# Mean saturation curve of a silicon photomultiplier

A silicon photomultiplier (SiPM) is an array of $N$ avalanche diodes, the microcells, whose output charges are added. In the model on this page a cell delivers the same charge whether one photon or several arrive to start its avalanche, so the signal counts fired cells. For a short Poisson pulse of mean photon number $n$, spread evenly over the array and detected with efficiency $\eta$, the mean number of fired cells is

$$\langle K\rangle=N\left[1-\exp\left(-\frac{\eta n}{N}\right)\right].$$

Problems 1 to 3 derive this curve. Problems 4 to 7 treat the role of the photon statistics, the loss of linearity, the inversion of the curve and uneven light. Problems 8 and 9 apply the results to a calorimeter prototype.

## Premises and notation

1. **Poisson light.** The number $M$ of photons that reach the array in one pulse has the distribution $P(M=m)=e^{-n}n^m/m!$, with mean $n>0$.
2. **Even spread.** Each photon lands in any given cell with probability $1/N$, independently of the other photons and of $M$. The area of a cell includes its insensitive border.
3. **Detection efficiency.** A photon that would start an avalanche if it found its cell charged is called a *seed*. Each photon is a seed with probability $\eta$, where $0<\eta\le1$, independently of the other photons, of $M$ and of the cell it lands in. Losses at the cell borders are included in $\eta$.
4. **Short pulse.** All cells are charged when the pulse begins. A cell that fires is blind for a recovery time $\tau$, and all seeds arrive within a time $T<\tau$. A cell therefore fires once if it receives at least one seed, and it does not fire again in that pulse. Each fired cell delivers the same charge $Q_1$.
5. **No other avalanches.** There is no correlated noise, meaning no optical cross-talk and no afterpulsing, and there are no dark counts during the measurement.

Angle brackets denote the mean over repeated pulses, and $e$ is the base of the natural logarithm.

| Symbol | Meaning |
|---|---|
| $S$ | number of seeds in the whole array |
| $S_i$ | number of seeds in cell $i$ |
| $K$ | number of fired cells; the output charge is $KQ_1$ |
| $x=\eta n/N$ | the *load* of the array |

## Problem 1. From photons to seeds

Find the distribution of the number of seeds $S$, its mean and its variance.

### Solution

If the pulse contains $m$ photons, premise 3 makes $S$ binomial with $m$ trials and success probability $\eta$. Weight this with the Poisson probability of $m$ and sum over all $m\ge s$:

$$P(S=s)=\sum_{m=s}^{\infty}\frac{e^{-n}n^m}{m!}\,\frac{m!}{s!\,(m-s)!}\,\eta^s(1-\eta)^{m-s}.$$

The factors $m!$ cancel. With $j=m-s$ the remaining sum is an exponential series:

$$P(S=s)=e^{-n}\frac{(\eta n)^s}{s!}\sum_{j=0}^{\infty}\frac{[(1-\eta)n]^j}{j!}=e^{-\eta n}\frac{(\eta n)^s}{s!}.\tag{1}$$

The seeds are Poisson distributed with parameter $\eta n$. Summing $s$ and $s(s-1)$ against (1) gives $\langle S\rangle=\eta n$ and $\langle S(S-1)\rangle=(\eta n)^2$. The variance is therefore $(\eta n)^2+\eta n-(\eta n)^2=\eta n$.

A detector that counted every seed would have the linear mean response $\eta n$ and the relative standard deviation $1/\sqrt{\eta n}$. These two expressions are the references for Problems 5 and 6.

## Problem 2. Sharing the seeds among the cells

Find the joint distribution of $S_1,\dots,S_N$. Show that the cells are statistically independent.

### Solution

Choose counts $s_1,\dots,s_N$ and call their sum $s$. By premises 2 and 3, each seed lies in any given cell with probability $1/N$. For a fixed total $s$ the counts are then multinomial:

$$P(s_1,\dots,s_N\mid S=s)=\frac{s!}{s_1!\cdots s_N!}\left(\frac1N\right)^{s}.$$

Multiply by the probability (1) of that total. The factors $s!$ cancel, and $(\eta n)^s$ combines with $N^{-s}$ to give $x^s$. Because $x^s=x^{s_1}\cdots x^{s_N}$ and $e^{-\eta n}=(e^{-x})^N$, the result splits into one factor for each cell:

$$P(s_1,\dots,s_N)=\prod_{i=1}^{N}e^{-x}\frac{x^{s_i}}{s_i!}.\tag{2}$$

Each factor is a normalised Poisson distribution. The counts $S_i$ are thus independent Poisson variables with the common mean $x$, and the load is the mean number of seeds per cell.

## Problem 3. The saturation curve

(a) Find the mean number of fired cells.

(b) Find the distribution and the variance of $K$.

(c) Find the slope of the mean response and its limits for weak and strong pulses.

### Solution

**(a)** By premises 4 and 5, a cell fires when it holds at least one seed and stays quiet otherwise. Equation (2) gives the probability $e^{-x}$ for no seed, so the firing probability is

$$p=1-e^{-x}.$$

Let $I_i$ be 1 if cell $i$ fires and 0 if it does not. Then $\langle I_i\rangle=p$ and $K=I_1+\dots+I_N$. The mean of a sum is the sum of the means, which gives the saturation curve:

$$\boxed{\;\langle K\rangle=N\left(1-e^{-x}\right)=N\left[1-\exp\left(-\frac{\eta n}{N}\right)\right]\;}\tag{3}$$

No expansion in $1/N$ or in $x$ was made. Under premises 1 to 5, equation (3) holds for every cell number and every pulse strength.

**(b)** The $I_i$ are independent because the $S_i$ are. Their sum is binomial:

$$P(K=k)=\binom Nk p^k(1-p)^{N-k},\qquad \sigma_K^2=Np(1-p)=Ne^{-x}\left(1-e^{-x}\right).\tag{4}$$

The variance has its maximum $N/4$ at $p=1/2$, that is at $x=\ln2$. It tends to zero for strong pulses, where the count is confined by its upper limit $N$.

**(c)** Differentiating (3) gives

$$\frac{d\langle K\rangle}{dn}=\eta\,e^{-x}=\eta\left(1-\frac{\langle K\rangle}{N}\right).$$

The slope is the efficiency multiplied by the mean fraction of cells left unfired. It is positive and decreases with $n$, so the curve is increasing and concave. It starts along the line $\eta n$ and approaches $N$ as $n\to\infty$. That line reaches the level $N$ at $n=N/\eta$, where $x=1$. At this load the mean fraction of fired cells is $1-1/e$, or 63.2 %.

## Problem 4. The role of the photon statistics

Keep premises 2 to 5 and change premise 1.

(a) Find the mean count for a pulse with a fixed number $m$ of photons, and recover (3) from it.

(b) For a whole number $n\ge1$, bound the difference between the response to a fixed number $n$ of photons and the response to a Poisson pulse of mean $n$.

(c) Find the mean count for a source whose pulses are, with equal probability, empty or Poisson with mean $2n$.

### Solution

**(a)** A photon is a seed in a given cell with probability $u=\eta/N$. The cell stays quiet if all $m$ photons fail to be seeds in it, which has probability $(1-u)^m$. Adding the means of the $I_i$ does not require independence between the cells, so

$$\langle K\rangle_m=N\left[1-(1-u)^m\right].\tag{5}$$

The Poisson average of the power is

$$\sum_{m=0}^{\infty}\frac{e^{-n}n^m}{m!}(1-u)^m=e^{-n}e^{n(1-u)}=e^{-nu}.$$

Since $nu=x$, averaging (5) returns (3). This second derivation uses neither (1) nor (2).

**(b)** Put $\alpha=e^{-u}$ and $\beta=1-u$. The fixed-number response exceeds the Poisson response by $D=N(\alpha^n-\beta^n)$. Taylor's theorem gives $0\le\alpha-\beta\le u^2/2$. Since $0\le\beta\le\alpha$, the mean value theorem gives $\alpha^n-\beta^n\le n\alpha^{n-1}(\alpha-\beta)$. With $Nu=\eta$ and $nu=x$ these combine to

$$0\le D\le\frac{\eta}{2}\,x\,e^{-x}e^{u}\le\frac{\eta}{2}.$$

The last step uses $xe^{-x}\le1/e$ and $u\le1$. The two mean responses differ by at most half a cell at any load.

**(c)** The mean photon number is again $n$. The empty pulses contribute nothing, and the others follow (3) at load $2x$, so the mean count is $\tfrac12N(1-e^{-2x})$. It lies below (3) by

$$N\left(1-e^{-x}\right)-\frac N2\left(1-e^{-2x}\right)=\frac N2\left(1-e^{-x}\right)^2,$$

which tends to $N/2$ for strong pulses. The mean photon number by itself therefore does not fix the mean response. For a sample that mixes Poisson pulses of different strengths, (3) applies to each strength separately, and the results are averaged afterwards.

The comparison made in (c) is plotted as the mean fraction of fired cells against the load $x$, together with the weak-pulse limit $\eta n$ and the strong-pulse limit $N$ of curve (3). Poisson pulses fire 63.2 % of the cells at $x=1$, where the two limits meet, and approach the full array at higher loads. The source with empty pulses has the same mean photon number at each load and starts with the same slope, but its mean count levels off at half of the cells.

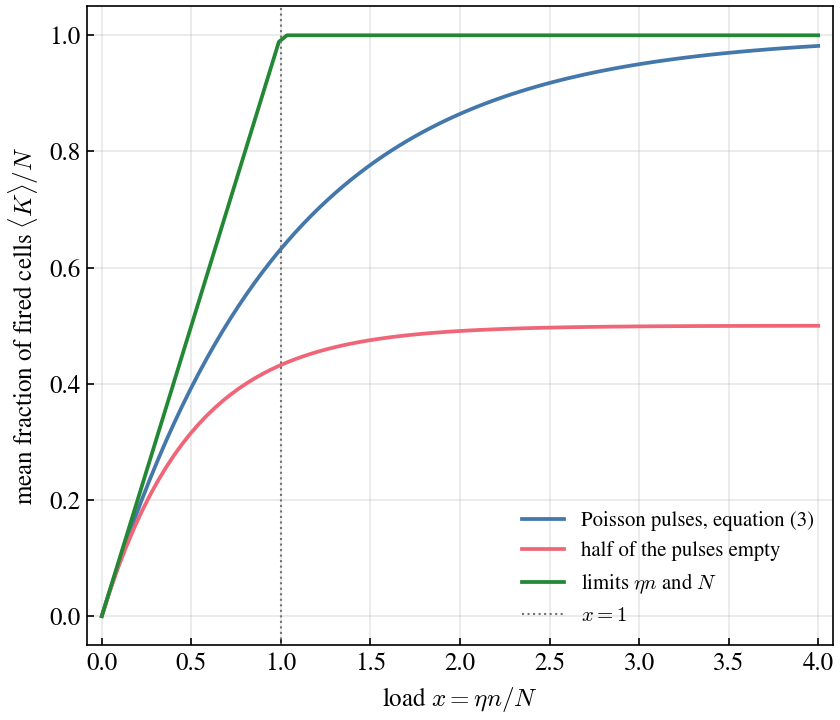

## Problem 5. The loss of linearity

Define the relative loss $L=1-\langle K\rangle/(\eta n)$, the fraction by which the mean count falls short of the linear response.

(a) Show that $L$ rises with the load, and bound it for weak pulses.

(b) Find the load $x_\delta$ at which $L$ reaches a given value $\delta$, with $0<\delta<1$.

### Solution

**(a)** Insert (3) and use $\eta n=Nx$:

$$L(x)=1-\frac{1-e^{-x}}{x}=\int_0^1\left(1-e^{-xt}\right)dt.\tag{6}$$

The integrand rises with $x$ for each $t>0$, so $L$ rises strictly, from 0 at $x\to0$ to 1 at $x\to\infty$. For $y\ge0$, Taylor's theorem gives $y-y^2/2\le1-e^{-y}\le y$. Setting $y=xt$ and integrating over $t$ yields

$$\frac x2-\frac{x^2}{6}\le L(x)\le\frac x2.$$

For weak pulses the loss is thus $x/2$ to first order, with an error of at most $x^2/6$.

**(b)** Put $b=1/(1-\delta)$, which exceeds 1. The condition $L=\delta$ becomes $x=b(1-e^{-x})$ with $x>0$. The substitution $v=x-b$ turns it into

$$v\,e^{v}=-b\,e^{-b}.$$

The right side lies between $-1/e$ and 0, so there are two real solutions. One is $v=-b$, which gives $x=0$ and is excluded. The other has $v>-1$ and is the principal branch $W_0$ of the Lambert function, the inverse of $ve^v$. Hence

$$x_\delta=b+W_0\left(-b\,e^{-b}\right),\qquad b=\frac1{1-\delta}.\tag{7}$$

| Loss $\delta$ | Load $x_\delta$ | Mean fraction of cells fired (%) |
|---|---|---|
| 0.01 | 0.0201 | 1.99 |
| 0.05 | 0.103 | 9.83 |
| 0.1 | 0.215 | 19.3 |

The loss stays at or below $\delta$ for mean photon numbers up to $Nx_\delta/\eta$. At fixed efficiency this range is proportional to the number of cells.

## Problem 6. Inverting the curve

(a) Construct an estimate $\hat n$ of the mean photon number from one reading $K$.

(b) Find its relative standard deviation to first order in the fluctuation of the number of unfired cells.

(c) Find the load at which this relative standard deviation is smallest.

### Solution

**(a)** Solve (3) for $n$ and replace $\langle K\rangle$ by the reading:

$$\hat n=-\frac N\eta\ln\left(1-\frac KN\right).\tag{8}$$

The estimate is finite for $K<N$. By (4), the remaining case $K=N$ has probability $(1-e^{-x})^N$, which is at most $\exp(-Ne^{-x})$. Here $Ne^{-x}$ is the mean number of unfired cells.

**(b)** Write the number of unfired cells as $N-K=Ne^{-x}(1+\xi)$. The relative fluctuation $\xi$ has mean zero, and (4) gives its variance:

$$\sigma_\xi^2=\frac{\sigma_K^2}{N^2e^{-2x}}=\frac{e^x-1}{N}.$$

In terms of $\xi$, equation (8) reads

$$\hat n=n-\frac N\eta\ln(1+\xi).$$

Take $\sigma_\xi\ll1$ as an additional premise and keep the first order, $\ln(1+\xi)\approx\xi$. To this order $\hat n$ has mean $n$ and standard deviation $N\sigma_\xi/\eta$. Dividing by $n=Nx/\eta$ gives the relative width

$$r(x)=\frac{\sigma_\xi}{x}=\frac{\sqrt{e^x-1}}{x\sqrt N}=\frac1{\sqrt{\eta n}}\sqrt{\frac{e^x-1}{x}}.\tag{9}$$

The first factor of the last form is the width for the seed counter of Problem 1. The second factor exceeds 1 because $e^x-1>x$, and it grows with the load. The inversion thus restores a linear scale, but its relative width is larger than that of a count of all seeds.

**(c)** Differentiate $Nr^2$ and use (6):

$$\frac{d}{dx}\,\frac{e^x-1}{x^2}=\frac{e^x}{x^3}\left[x-2\left(1-e^{-x}\right)\right]=\frac{e^x}{x^2}\left[2L(x)-1\right].$$

Since $L$ rises strictly from 0 to 1, the derivative changes sign once, from negative to positive, at $L=1/2$. The relative width is smallest where the mean count is half the mean number of seeds. Equation (7) with $b=2$ gives

$$x_*=2+W_0\left(-2e^{-2}\right),\qquad r_{\min}=\frac{\sqrt{e^{x_*}-1}}{x_*\sqrt N}.\tag{10}$$

Numerically $x_*$ is 1.594, and $r_{\min}\sqrt N$ is 1.243. At this load 79.7 % of the cells fire on average.

## Problem 7. Uneven light

Replace the probability $1/N$ in premise 2 by a probability $w_i$ for cell $i$, with $\sum_i w_i=1$.

(a) Show that even light gives the largest mean count for a given $n$.

(b) For even $N$, let half of the cells have $w_i=(1+a)/N$ and the other half $w_i=(1-a)/N$, with $0\le a\le1$. Find the relative error made by applying (8) to the mean count.

### Solution

**(a)** In the multinomial distribution of Problem 2, the factor $N^{-s}$ becomes $w_1^{s_1}\cdots w_N^{s_N}$. The joint distribution factorises as before, now with the mean $x_i=\eta nw_i$ in cell $i$. Adding the firing probabilities gives

$$\langle K\rangle=\sum_{i=1}^N\left(1-e^{-x_i}\right).$$

The average of the $x_i$ is still $x=\eta n/N$. The exponential is convex and lies above its tangent at $x$:

$$e^{-x_i}\ge e^{-x}\left[1-(x_i-x)\right].$$

The terms $x_i-x$ sum to zero, so $\sum_i e^{-x_i}\ge Ne^{-x}$ and $\langle K\rangle\le N(1-e^{-x})$. The inequality is strict as soon as one $x_i$ differs from $x$. Curve (3) is therefore an upper bound on the mean response for all light patterns of this kind.

**(b)** The two halves have the loads $x(1+a)$ and $x(1-a)$, so

$$\langle K\rangle=N\left[1-e^{-x}\cosh(ax)\right].$$

Inserting this count in (8) gives $\hat n=(N/\eta)\left[x-\ln\cosh(ax)\right]$. The relative error is

$$\frac{\hat n-n}{n}=-\frac{\ln\cosh(ax)}{x}.\tag{11}$$

For $a>0$ the inversion underestimates the light. Because $\ln\cosh y\le y^2/2$, the size of the error is at most $a^2x/2$, and it vanishes in the limit of weak pulses. It is a shift of the mean count, so averaging the counts of many pulses does not remove it.

## Problem 8. Response of a calorimeter prototype

One channel of a calorimeter prototype is read by a square SiPM with 90000 cells at a pitch $\ell$ of 10 µm. A deposited energy $E$ produces a Poisson pulse of mean $n=YE$, spread evenly over the array. Take premises 1 to 5 with the following assumed parameters. The results of this problem and the next belong to this model.

| Assumed parameter | Value |
|---|---|
| Detection efficiency $\eta$ | 0.2 |
| Light yield $Y$ at the array | 15 photons per MeV |
| Charge per fired cell $Q_1$ | 0.03 pC |
| Pulse duration $T$ | 2 ns |
| Recovery time $\tau$ | 10 ns |

(a) Find the size of the array, the energy at which the load is 1, and the largest output charge.

(b) Tabulate the response from 0.3 GeV to 120 GeV.

(c) Up to what energies does the loss stay within the three values used in Problem 5?

### Solution

**(a)** The array has $\sqrt N$ = 300 cells along each edge. Its side is $\ell\sqrt N$ = 3 mm and its area is 9 mm². The assumed times satisfy $T<\tau$, as premise 4 requires.

With $n=YE$ the load is $x=E/E_0$, and the saturation curve (3) becomes

$$\langle K\rangle=N\left(1-e^{-E/E_0}\right),\qquad E_0=\frac{N}{\eta Y}.\tag{12}$$

The load is 1 at a mean of $N/\eta$ = 450000 photons, which corresponds to $E_0$ = 30 GeV. The initial slope $\eta Y$ is 3 fired cells per MeV. The largest output charge, reached when all cells fire, is $NQ_1$ = 2700 pC.

**(b)** The mean count follows from (12), the loss from (6) and the first-order relative width from (9).

| $E$ (GeV) | Load $x$ | Mean seeds $\eta n$ | $\langle K\rangle$ | Loss $L$ (%) | Width $r$ (%) |
|---|---|---|---|---|---|
| 0.3 | 0.0100 | 900 | 896 | 0.498 | 3.34 |
| 3 | 0.100 | 9000 | 8565 | 4.84 | 1.08 |
| 30 | 1 | 90000 | 56891 | 36.8 | 0.437 |
| 60 | 2 | 180000 | 77820 | 56.8 | 0.421 |
| 120 | 4 | 360000 | 88352 | 75.5 | 0.610 |

Between the last two rows the energy doubles, while the mean count grows by 13.5 %. The widths refer to a fixed deposited energy. They contain the fluctuations of the photon number, of the detection and of the sharing among the cells.

**(c)** The limiting energy is $E_0x_\delta$, with $x_\delta$ from (7). The loss reaches 0.01 at 0.604 GeV, 0.05 at 3.10 GeV and 0.1 at 6.44 GeV. Above these energies a calibration with the constant slope $\eta Y$ underestimates the energy, on average, by more than the respective fraction.

## Problem 9. Reading energies from the prototype

Keep the model of Problem 8.

(a) Convert a made-up reading of 2100 pC into an energy with its standard deviation.

(b) Find the smallest relative width, and the energy interval in which $r$ is at most 0.01.

(c) Compare with an array of the same area at a pitch of 25 µm, assuming the same $\eta$ and $Y$.

(d) At the energy of smallest width, find the error caused by the two-level pattern of Problem 7 with an assumed imbalance $a$ of 0.2. Which imbalance makes this error equal in size to $r_{\min}$?

### Solution

**(a)** Dividing the charge by $Q_1$ gives $K$ = 70000 fired cells, or 77.8 % of the array. Equation (8) with $\hat E=\hat n/Y$ reads

$$\hat E=-E_0\ln\left(1-\frac KN\right).$$

The estimated load is 1.504, and the energy is 45.1 GeV. By (9) the standard deviation is $E_0\sigma_\xi$, which at the estimated load is 0.19 GeV. The linear conversion $K/(\eta Y)$ would give 23.3 GeV for the same reading.

**(b)** By (10), the smallest relative width is 0.414 %, at $E_0x_*$ = 47.8 GeV. The width falls below that energy and rises above it, so the required energies form one interval. Its ends are the two solutions of

$$\frac{e^x-1}{x^2}=Nr^2$$

with $r$ = 0.01. Numerical solution gives the loads 0.118 and 5.67, that is the energies 3.54 GeV and 170 GeV.

The fluctuation $\sigma_\xi$ grows with the load and is 0.0567 at the upper end. The expansion parameter of Problem 6 therefore stays below a tenth throughout the interval. At the upper end 310 cells remain unfired on average.

**(c)** At fixed area $N\propto\ell^{-2}$. Equations (12) and (10) then give $E_0\propto\ell^{-2}$ and $r_{\min}\propto\ell$. The coarser array has 14400 cells, a saturation scale $E_0$ of 4.80 GeV and a smallest relative width of 1.04 %. That width exceeds the limit set in (b), so this array meets the limit at no energy. The array at 10 µm reaches any given loss at an energy 6.25 times as high as the coarser one.

**(d)** Equation (11) at $x=x_*$ gives an energy that is too low by 3.13 %, which is 7.6 times the width $r_{\min}$ for even light. Setting the size of (11) equal to $r_{\min}$ and solving for the imbalance gives

$$a=\frac{1}{x_*}\operatorname{arcosh}\left(e^{x_*r_{\min}}\right),$$

which is 0.0722. The size of (11) rises with $a$. For the array of 90000 cells at 47.8 GeV, inverting the even-light curve (12) therefore shifts the energy by less than $r_{\min}$ as long as the light on each half differs from the average by less than 7.22 %.